\section*{Reading flake shape from comb yield}

Comb monitors report whether neighbouring wires are shorted, and an inspection tool reports how many flakes lie on blank areas. Together the two records fix the density of the flakes and their aspect ratio. Cover the text below each prompt and answer before you read on.

\subsection*{The record}

The following values are made for this exercise and rounded as data are. They describe model aluminium flakes on comb monitors.

\begin{center}
\begin{tabular}{ll}
Spacing between wires, $s$ & 1000 nm, standard error 3 nm\\
Pitch, $p$ (wire plus space) & 2000 nm\\
Inspection threshold, $x_0$ & 500 nm\\
Inspected blank area, $A$ & 800 cm$^2$\\
Flakes at or above threshold, $N_f$ & 40120\\
Area of one comb, $B$ & 0.2 cm$^2$\\
Combs tested, $N_c$ & 40000\\
Combs without a short, $k$ & 16150
\end{tabular}
\end{center}

Both $N_f$ and $k$ are rounded to the nearest ten. The values of $p$, $x_0$, $A$ and $B$ are taken as free of error.

The model has these premises.
\begin{itemize}
\item Each flake is a flat conducting ellipse with full axes $a\ge b$. The aspect ratio $r=a/b$ is the same for all flakes.
\item Size means the equal-area diameter $x=\sqrt{ab}$, so that $a=x\sqrt r$ and $b=x/\sqrt r$.
\item The number of flakes per area and per size interval is $2nx_0^2/x^3$ for $x\ge x_0$. Its integral from $x_0$ upwards is $n$, the density that the inspection counts.
\item Flake centres form a Poisson process. Orientations are uniform and independent of size and position. Blank areas and combs have the same $n$ and $r$.
\item The wires are long and parallel, and neighbours belong to opposite terminals. A flake that spans a space shorts the comb. Flakes are assigned to a comb by their centres, and the wire pattern is taken to continue past its border.
\end{itemize}

The unknowns are $n$ and $r$.

\subsection*{Step 1: the width that the wires see}

\textbf{Stop and predict.} A flake's major axis makes an angle $\theta$ with the normal to the wires. Which length decides whether it can span a space?

It is the extent along the normal. Relative to the centre, a point on the ellipse has the normal coordinate
\begin{equation}
y(\tau)=\frac a2\cos\theta\cos\tau+\frac b2\sin\theta\sin\tau .
\end{equation}
This is a sinusoid in $\tau$, and twice its amplitude is the projected width
\begin{equation}
u=\sqrt{a^2\cos^2\theta+b^2\sin^2\theta}=x\,g(\theta),\qquad
g^2=r\cos^2\theta+\frac{\sin^2\theta}{r}.
\label{eq:width}
\end{equation}

A flake of width $u>s$ covers a given space for a range $u-s$ of centre positions. These ranges repeat with period $p$. The fraction of positions that cause a short is therefore
\begin{equation}
q(u)=\begin{cases}0,&u\le s\\ (u-s)/p,&s<u<s+p\\ 1,&u\ge s+p.\end{cases}
\end{equation}
The average critical area of a comb is $B$ times the average of $q$ over sizes and angles.

\subsection*{Step 2: the average over size}

\textbf{Stop and predict.} At fixed $\theta$, does the average of $q$ over the size law grow as $g$, as $g^2$ or as some function that depends on the layout?

Substitute $x=u/g$. Then $dx/x^3=g^2\,du/u^3$, and the angle leaves the integral as a factor $g^2$:
\begin{equation}
\int_{x_0}^{\infty}\frac{2x_0^2}{x^3}\,q(xg)\,dx
=x_0^2g^2\int_s^\infty\frac{2q(u)}{u^3}\,du .
\label{eq:size}
\end{equation}
The lower limit $s$ requires $x_0g\le s$ at every angle. Since the largest value of $g$ is $\sqrt r$, the condition is $x_0\sqrt r\le s$, which will be checked once $r$ is known. Under the same condition flakes smaller than $x_0$ cannot span a space, so their size law does not matter.

The remaining integral belongs to the layout:
\begin{equation}
\frac2p\int_s^{s+p}\frac{u-s}{u^3}\,du+\int_{s+p}^{\infty}\frac{2}{u^3}\,du
=\frac{p}{s(s+p)^2}+\frac1{(s+p)^2}=\frac1{s(s+p)} .
\label{eq:layout}
\end{equation}

\subsection*{Step 3: the average over angle}

\textbf{Stop and predict.} Which circle replaces the ellipse?

Equation~\eqref{eq:size} contains the angle through $g^2$ alone, so the mean square projected width is needed. The averages of $\cos^2\theta$ and $\sin^2\theta$ are both $1/2$, which gives
\begin{equation}
\langle u^2\rangle=\frac{a^2+b^2}{2},\qquad
G\equiv\langle g^2\rangle=\frac12\left(r+\frac1r\right).
\label{eq:G}
\end{equation}
A circle has $u$ equal to its diameter at every angle. The circle with the same average critical area therefore has the diameter
\begin{equation}
d=\sqrt{\frac{a^2+b^2}{2}}=x\sqrt G .
\end{equation}
The equivalence holds for the average over the inverse-cube size law, because the substitution in Step 2 produced the square.

The mean number of shorting flakes per comb is now
\begin{equation}
\lambda=\frac{nBx_0^2}{s(s+p)}\,G .
\label{eq:lambda}
\end{equation}
Shorting flakes are a random selection from a Poisson process, so their number is Poisson distributed, and a comb is free of shorts with probability $Y=e^{-\lambda}$.

\subsection*{Step 4: invert the record}

The inspection gives the first parameter:
\begin{equation}
n=\frac{N_f}{A}=50.15\ \mathrm{cm^{-2}} .
\end{equation}
The combs give $Y=k/N_c=0.4037$ and $\lambda=-\ln Y=0.9070$. Solving Eq.~\eqref{eq:lambda} for the shape factor yields
\begin{equation}
G=\frac{\lambda\,s(s+p)}{nBx_0^2}=1.085 .
\label{eq:Ghat}
\end{equation}

\textbf{Stop and predict.} Equation~\eqref{eq:G} is a quadratic in $r$. How many aspect ratios fit, and which one do you keep?

The equation $r^2-2Gr+1=0$ has two roots whose product is 1. They describe the same ellipse with its axes exchanged. The convention $a\ge b$ selects
\begin{equation}
r=G+\sqrt{G^2-1}=1.506 .
\label{eq:r}
\end{equation}
The condition from Step 2 is met: $x_0\sqrt r=614$ nm is less than $s$.

\subsection*{Step 5: carry the errors through}

\textbf{Stop and predict.} If $G$ is uncertain by one per cent, is $r$ uncertain by less than one per cent, by one per cent or by more?

Differentiate Eq.~\eqref{eq:r}:
\begin{equation}
\frac{dr}{r}=\frac{dG}{\sqrt{G^2-1}}
=\frac{r^2+1}{r^2-1}\,\frac{dG}{G} .
\label{eq:amp}
\end{equation}
The factor exceeds 1 for every $r>1$ and diverges as $r\to1$, because $G$ has its minimum at the circle. Here it equals 2.58.

The relative error of $G$ has three independent sources. The Poisson count $N_f$ has variance $N_f$, estimated by its observed value, so
\begin{equation}
\epsilon_n=\frac1{\sqrt{N_f}} .
\end{equation}
The number $k$ is binomial, so $Y$ has variance $Y(1-Y)/N_c$. With $d\lambda=-dY/Y$ this becomes
\begin{equation}
\epsilon_\lambda=\frac1\lambda\sqrt{\frac{1-Y}{N_cY}} .
\label{eq:el}
\end{equation}
At fixed pitch, $G$ is proportional to $s(s+p)$, and a standard error $\sigma_s$ of the spacing contributes
\begin{equation}
\epsilon_s=\frac{2s+p}{s+p}\,\frac{\sigma_s}{s} .
\end{equation}

\begin{center}
\begin{tabular}{lc}
Source & Relative standard error of $G$\\
\hline
Flake count, $\epsilon_n$ & 0.50\,\%\\
Comb yield, $\epsilon_\lambda$ & 0.67\,\%\\
Spacing, $\epsilon_s$ & 0.40\,\%\\
Total, $\epsilon_G=\sqrt{\epsilon_n^2+\epsilon_\lambda^2+\epsilon_s^2}$ & 0.93\,\%
\end{tabular}
\end{center}

The comb yield contributes most. To first order in the errors, the inferred parameters are
\begin{equation}
n=50.15\pm0.25\ \mathrm{cm^{-2}},\qquad
r=1.506\pm0.036 .
\end{equation}
To see the curvature of Eq.~\eqref{eq:r}, insert $G(1-\epsilon_G)$ and $G(1+\epsilon_G)$ directly. The results are $r=1.470$ and $r=1.542$.

Rounding to the nearest ten moves each count by at most 5. If both shifts act in the same direction on $r$, they change it to first order by
\begin{equation}
r\,\frac{r^2+1}{r^2-1}\left(\frac5{N_f}+\frac5{k\lambda}\right)=0.0018,
\end{equation}
which is less than a tenth of the standard error of $r$.

\textbf{Stop and predict.} Suppose that the inspection happened to find too many flakes. In which direction does the inferred aspect ratio move?

It falls, because $n$ stands in the denominator of Eq.~\eqref{eq:Ghat}. The errors of $n$ and $r$ are thus correlated. Their shared part is the flake count, so the first-order correlation coefficient is
\begin{equation}
\rho=-\frac{\epsilon_n}{\epsilon_G}=-0.54 .
\end{equation}

\subsection*{Step 6: the price of the equal-area circle}

\textbf{Stop and predict.} A planner replaces each flake by a circle of its own area. Is the predicted yield too high or too low?

That choice sets $G=1$ in Eq.~\eqref{eq:lambda}. The predicted mean number of shorting flakes is then the true one times
\begin{equation}
\frac1G=\frac{2ab}{a^2+b^2}=0.922\pm0.009 .
\end{equation}
Too few shorts mean too high a yield: the planner expects 0.434, while the combs give 0.404. The excess $G-1$ is 8.5 times the standard error of $G$, so within this model the record distinguishes the flakes from circles.

The aspect ratio $r$ is varied in the figure, which shows the yield $Y=e^{-\lambda}$ for the inferred density $n=50.15\ \mathrm{cm^{-2}}$, with $B=0.2\ \mathrm{cm^2}$, $s=1000$ nm, $p=2000$ nm and $x_0=500$ nm held fixed. The curve leaves the value for equal-area circles with zero slope at $r=1$, then falls and crosses the measured yield at $r=1.506$.

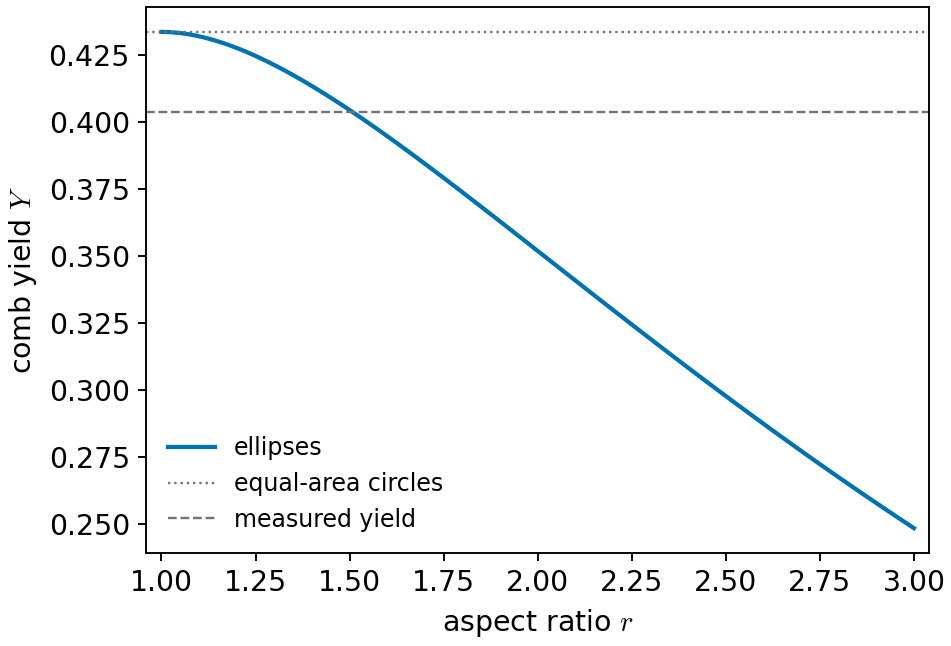

\subsection*{Step 7: choose a better comb}

\textbf{Stop and predict.} The number of combs stays at $N_c$, but their area may change. Should $B$ grow or shrink to reduce $\epsilon_\lambda$?

Since $(1-Y)/Y=e^\lambda-1$, Eq.~\eqref{eq:el} gives
\begin{equation}
\epsilon_\lambda^2=\frac{e^\lambda-1}{N_c\lambda^2} .
\end{equation}
This diverges for $\lambda\to0$ and for $\lambda\to\infty$. Setting its derivative to zero gives
\begin{equation}
\lambda=2\left(1-e^{-\lambda}\right) .
\end{equation}
The difference $\lambda-2(1-e^{-\lambda})$ is convex, vanishes at $\lambda=0$ and starts with slope $-1$. It therefore has one positive zero, at $\lambda=1.59$, and this is the minimum. Because $\lambda$ is proportional to $B$, the comb should grow to 0.351 cm$^2$. The yield contribution then falls from 0.67\,\% to 0.62\,\%.

\subsection*{Open the envelope}

The record was made with $r=1.5$ and $n=50$ cm$^{-2}$. Each count was shifted from its expected value by less than one standard deviation. Both inferred parameters lie within one standard error of the values used.